# Half-select write window from the switching astroid

An array of single-domain cells is written by two crossed lines, one giving a field $H$ along the easy axis and the other an equal field $H$ along the hard axis. The cell at the crossing must switch, and the other cells on either line must keep their bits. If the anisotropy fields of the cells run from $H_{k,\min}$ to $H_{k,\max}$, both demands are met when

$$\frac{H_{k,\max}}{2\sqrt2}<H<H_{k,\min},$$

and such an $H$ exists if and only if $H_{k,\max}/H_{k,\min}<2\sqrt2$. The derivation follows, and then the case of one fixed write field at two temperatures.

## Premises and conventions

1. Each cell is uniformly magnetised, with saturation magnetisation $M_s$ and volume $V$. Its magnetisation stays in the film plane.
2. The anisotropy is uniaxial, with energy density $K\sin^2\varphi$ and $K>0$. In SI units the anisotropy field $H_k$ is defined by $K=\mu_0M_sH_k/2$.
3. The angle $\varphi$ is measured from the direction of the easy-axis write field. The written state is therefore $\varphi=0$ and the opposite state is $\varphi=\pi$. The sense of $\varphi$ is chosen so that the hard-axis field points along $\varphi=\pi/2$.
4. The angle moves downhill in energy, at a rate proportional to the negative slope of the energy. There are no thermal hops over barriers, so temperature enters through $H_k$ alone.
5. Line fields rise from zero to $H$ and return to zero without changing sign or exceeding $H$. At a selected cell the two pulses overlap at full strength for long enough that the downhill motion described below can take place.
6. A selected cell feels both fields, a half-selected cell feels one, and every other cell feels none. Cells do not act on each other.
7. A half-selected cell counts as undisturbed if, throughout the pulse, its energy keeps a minimum on the cell's own side of the hard axis.
8. Every cell is selected in some write operations and half-selected in others, on each of its two lines.

## Energy of one cell

Let $H_e$ and $H_h$ be the easy- and hard-axis fields. The energy is

$$E=KV\sin^2\varphi-\mu_0M_sV\,(H_e\cos\varphi+H_h\sin\varphi).$$

Divide by $\mu_0M_sH_kV$ and set $a=H_e/H_k\ge0$ and $b=H_h/H_k\ge0$. Since $K/(\mu_0M_sH_k)=1/2$,

$$\varepsilon(\varphi)=\frac{E}{\mu_0M_sH_kV}=\tfrac12\sin^2\varphi-a\cos\varphi-b\sin\varphi .$$

The slope is

$$\varepsilon'(\varphi)=\sin\varphi\cos\varphi+a\sin\varphi-b\cos\varphi .$$

At the ends of the interval $[0,\pi]$ it equals $\varepsilon'(0)=-b\le0$ and $\varepsilon'(\pi)=b\ge0$. Downhill motion cannot carry the angle out through either end, so a cell that starts at $0$ or $\pi$ stays in $[0,\pi]$.

## The astroid

Take a cell in the opposite state and ask when it loses its minimum. In the quadrant $\pi/2<\varphi<\pi$ write $\varphi=\pi-\theta$ with $0<\theta<\pi/2$. Then $\sin\varphi=\sin\theta$ and $\cos\varphi=-\cos\theta$, which gives

$$\varepsilon'(\varphi)=\sin\theta\cos\theta\,\bigl[g(\theta)-1\bigr],\qquad g(\theta)=\frac{a}{\cos\theta}+\frac{b}{\sin\theta}.$$

The factor $\sin\theta\cos\theta$ is positive, so the sign of the slope is that of $g-1$. For $a,b>0$ the function $g$ tends to infinity at both ends of the quadrant. Its derivative,

$$g'(\theta)=a\,\frac{\sin\theta}{\cos^2\theta}-b\,\frac{\cos\theta}{\sin^2\theta},$$

rises strictly with $\theta$, because the first term rises and the subtracted term falls. Hence $g$ has a single minimum, where $\tan^3\theta=b/a$. There

$$\cos\theta=\frac{a^{1/3}}{s},\qquad \sin\theta=\frac{b^{1/3}}{s},\qquad s=\sqrt{a^{2/3}+b^{2/3}},$$

and insertion gives

$$g_{\min}=s\,(a^{2/3}+b^{2/3})=(a^{2/3}+b^{2/3})^{3/2}.$$

There are two cases on either side of the boundary.

- **Inside, $a^{2/3}+b^{2/3}<1$.** Here $g=1$ at two angles $\theta_1<\theta_2$. Since $d\varepsilon/d\theta=\sin\theta\cos\theta\,(1-g)$, the energy falls up to $\theta_1$, rises from $\theta_1$ to $\theta_2$ and falls again. The opposite state has a minimum at $\theta_1$ and a barrier at $\theta_2$.
- **Outside, $a^{2/3}+b^{2/3}>1$.** Here $\varepsilon'>0$ in the whole quadrant. The opposite state has no minimum left, and the angle moves down towards the written side.

The boundary is the switching astroid,

$$\left(\frac{H_e}{H_k}\right)^{2/3}+\left(\frac{H_h}{H_k}\right)^{2/3}=1 .$$

## Selected cell: the lower limit

Let both fields equal $H$ and write $h=H/H_k$. The point $(h,h)$ lies outside the astroid when $h^{2/3}+h^{2/3}>1$, that is, when

$$h>2^{-3/2}=\frac1{2\sqrt2}.$$

**This is sufficient if also $h<1$.** During the overlap $\varepsilon'>0$ inside the quadrant. At its ends $\varepsilon'(\pi)=h>0$ and $\varepsilon'(\pi/2)=h>0$. A continuous function that is positive on the closed interval $[\pi/2,\pi]$ has a positive lower bound there, so the angle passes below $\pi/2$ in a finite time.

The fields may then be removed in either order. To see this, write the slope as

$$\varepsilon'=a\sin\varphi+\cos\varphi\,(\sin\varphi-b).$$

For $\varphi<\pi/2$ and $\sin\varphi>b$ it is positive for every $a\ge0$. Since $b\le h<1$, there is a range of such angles just below $\pi/2$, and in it the motion is away from the hard axis. The angle therefore stays on the written side. At zero field the slope is $\sin\varphi\cos\varphi>0$ for $0<\varphi<\pi/2$, and the cell relaxes to $\varphi=0$. A cell that was already at $\varphi=0$ stays on that side by the same argument.

**It is also necessary.** Suppose $h\le1/(2\sqrt2)$. At $\theta=\pi/4$, at every moment of the pulses,

$$g(\pi/4)=\sqrt2\,(a+b)\le\sqrt2\,(h+h)\le1 .$$

So $d\varepsilon/d\theta\ge0$ at that angle, and a cell that started at $\theta=0$ cannot cross it. The cell returns to its old state when the fields are gone.

## Half-selected cells: the upper limit

**Easy-axis field alone ($a=h$, $b=0$).** The slope is $\varepsilon'=\sin\varphi\,(\cos\varphi+h)$, and the curvature at the opposite state is $\varepsilon''(\pi)=1-h$. For $h<1$ this state is a minimum. For $h\ge1$ the slope is positive throughout $0<\varphi<\pi$, so the minimum is gone. A cell whose bit agrees with the field sits at $\varphi=0$, where $\varepsilon''(0)=1+h>0$, and is stable.

**Hard-axis field alone ($a=0$, $b=h$).** The slope is $\varepsilon'=\cos\varphi\,(\sin\varphi-h)$. For $h<1$ there are two minima, at the two angles with $\sin\varphi=h$, one on each side of the hard axis. Between them lies a maximum at $\varphi=\pi/2$, where $\varepsilon''(\pi/2)=h-1<0$. Each cell tilts and then returns to its own side. For $h\ge1$ both states are driven to $\varphi=\pi/2$, and neither side keeps a minimum.

Both kinds of half-selected cell thus require $h<1$, or $H<H_k$.

The plot below shows the astroid in the plane of the reduced fields $a$ and $b$, together with the line $a=b=h$ on which a selected cell lies. This line crosses the astroid at $h=1/(2\sqrt2)\approx$ 0.354, whereas a half-selected cell moves along one of the axes and meets the astroid only at $h=1$. Between these two values of $h$ the selected cell is outside the astroid and the half-selected cells are inside it.

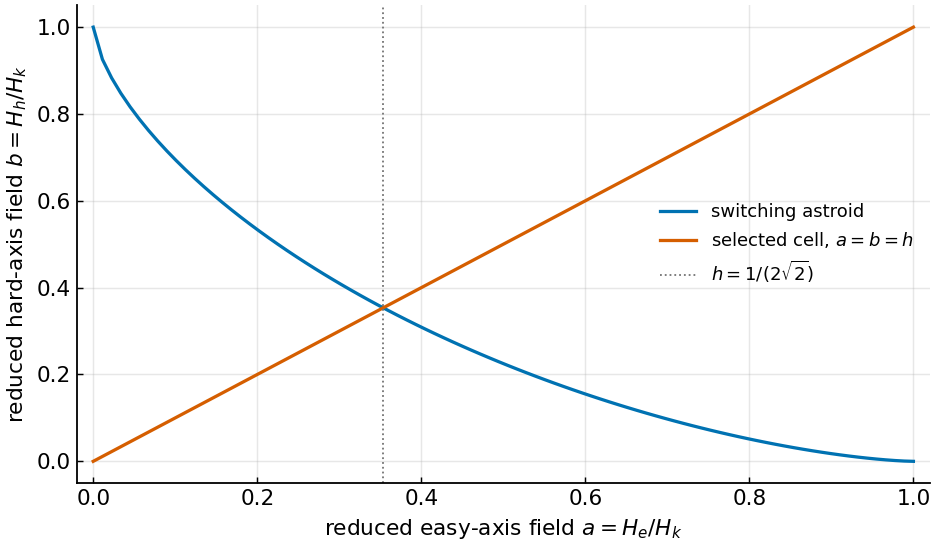

The barriers confirm the common limit. With the easy-axis field alone the maximum lies at $\cos\varphi=-h$, where $\varepsilon=\tfrac12(1+h^2)$, while $\varepsilon(\pi)=h$. With the hard-axis field alone the maximum has $\varepsilon=\tfrac12-h$ and the minima have $\varepsilon=-h^2/2$. Both differences are $\tfrac12(1-h)^2$. Multiplication by $\mu_0M_sH_kV$ gives, in both cases,

$$\Delta E=KV\left(1-\frac{H}{H_k}\right)^2 ,$$

which vanishes at $H=H_k$.

## The window of an array

By premise 8, each cell $i$ must satisfy both $H>H_{k,i}/(2\sqrt2)$ and $H<H_{k,i}$. The first demand is strictest for the largest anisotropy field and the second for the smallest:

$$\boxed{\frac{H_{k,\max}}{2\sqrt2}<H<H_{k,\min}}$$

An open interval contains a point if and only if its lower end is below its upper end. The array therefore has a write window if and only if

$$\boxed{\frac{H_{k,\max}}{H_{k,\min}}<2\sqrt2}$$

## One write field at two temperatures

Let the array be heated uniformly, and let each $H_k$ fall steadily by the same total fraction $f$. The symbols $H_{k,\min}$ and $H_{k,\max}$ now denote the values in the cold array. The windows at the two ends are

$$\text{cold: }\ \frac{H_{k,\max}}{2\sqrt2}<H<H_{k,\min},\qquad
\text{hot: }\ \frac{(1-f)H_{k,\max}}{2\sqrt2}<H<(1-f)H_{k,\min}.$$

If $H$ is reset at each temperature, $f$ cancels from the condition on the ratio. If $H$ is kept fixed, it must lie in both windows. The cold array sets the lower limit and the hot array the upper one:

$$L<H<U,\qquad L=\frac{H_{k,\max}}{2\sqrt2},\qquad U=(1-f)H_{k,\min}.$$

Intermediate temperatures add no stricter demand, because each $H_k$ then lies between its end values. The fixed-field window exists if and only if

$$\frac{H_{k,\max}}{H_{k,\min}}<2\sqrt2\,(1-f),\qquad\text{or}\qquad f<1-\frac{H_{k,\max}/H_{k,\min}}{2\sqrt2} .$$

**Best setting.** Suppose the field, nominally $H_0$, may be off by a relative amount up to $t$ in either direction. Then $H_0(1-t)>L$ and $H_0(1+t)<U$ are needed, so $t$ must be below both $1-L/H_0$ and $U/H_0-1$. The first bound rises with $H_0$ and the second falls, so the smaller of the two is largest where they are equal:

$$H_0=\frac{L+U}2,\qquad t_{\max}=\frac{U-L}{U+L}.$$

The error must stay below $t_{\max}$.

## Numerical illustration

A model array is heated from 300 K to 400 K, and every $H_k$ falls by the given fraction $f=$ 0.15. The anisotropy fields at 300 K are assumed to run from $H_{k,\min}=$ 8000 A/m to $H_{k,\max}=$ 12000 A/m. The results below belong to this model.

The ratio $H_{k,\max}/H_{k,\min}$ is 1.50. The fixed-field limit $2\sqrt2\,(1-f)$ is 2.40, which is larger, so a common window exists.

| Condition | Lower limit (A/m) | Upper limit (A/m) |
|---|---|---|
| Array at 300 K | 4240 | 8000 |
| Array at 400 K | 3610 | 6800 |
| Same field at both | 4240 | 6800 |

The best nominal field is $H_0=$ 5520 A/m, with a tolerance limit of ±23.2 %. Two checks at this field cover the critical cells:

- **Hardest cell, cold and selected.** The astroid sum $2(H_0/H_{k,\max})^{2/3}$ is 1.19. It exceeds 1, so the cell switches.
- **Softest cell, hot and half-selected.** The ratio $H_0/U$ is 0.812. It is below 1, so the cell keeps its bit. Its barrier during the pulse is 3.54 % of its zero-field barrier at 400 K.

With the same spread of anisotropy fields, the common window would close at a fractional fall of $f=$ 0.470.